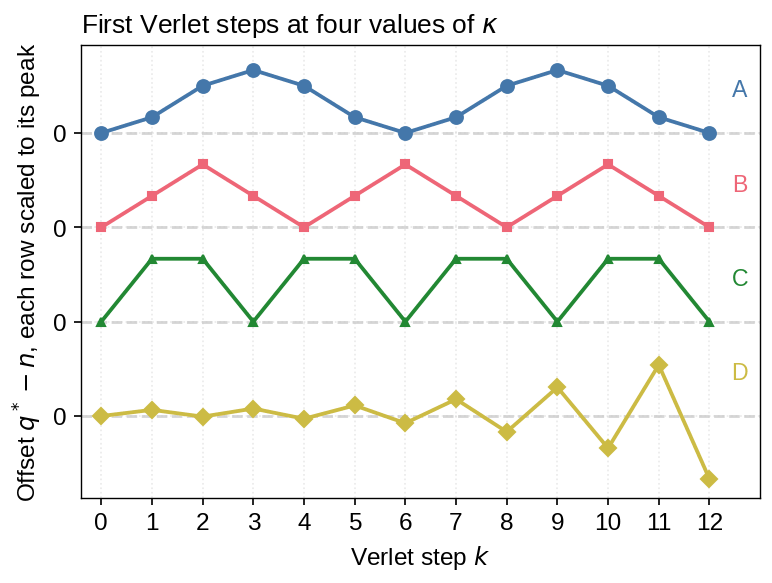

In some molecular dynamics schemes, an auxiliary charge $n$ is tied by a spring of frequency $\omega$ to the exact charge $q^*$, which moves with the atoms. With a Verlet time step $h$, the strength of the tie is set by one number, $\kappa=\omega^2h^2$. The figure doesn't print it, but each row gives it away.

The rows are calculated for an idealized start: $n$ is at rest on $q^*$, and $q^*$ then moves off with constant acceleration. This acceleration only shifts the centre of the oscillation. Around that centre, the offset changes as $z^k$, where the Verlet rule demands

$$z+\frac1z=2-\kappa .$$

For a bounded oscillation, $z=e^{i\theta}$, so that $\kappa=2-2\cos\theta$. If one full swing takes $P$ steps, then $\theta=2\pi/P$. The vertical scale, which differs from row to row, is not needed: counting is enough. In row A, count the steps from one touch of the dashed line to the next and insert them as $P$; the result is $\kappa=1$. The same count in B and then in C raises $\kappa$ by one unit each time. The flat tops of C are a matter of sampling: the crest of the underlying cosine falls midway between two steps.

Row D has no period to count. It changes direction at every step and grows, so $z$ is negative: $z=-g$ with $g>1$, and

$$\kappa=2+g+\frac1g .$$

To find $g$, compare the heights of the last two line segments, which removes the shifted centre. The final one is about 1.4 times as tall as the one before it, so $\kappa\approx2+1.4+0.7=4.1$. A rough reading suffices, because $g+1/g$ changes slowly near $g=1$. Its smallest value, 2, is reached at $g=1$. Hence geometric growth of this kind always means $\kappa>4$, however small the time step itself may be.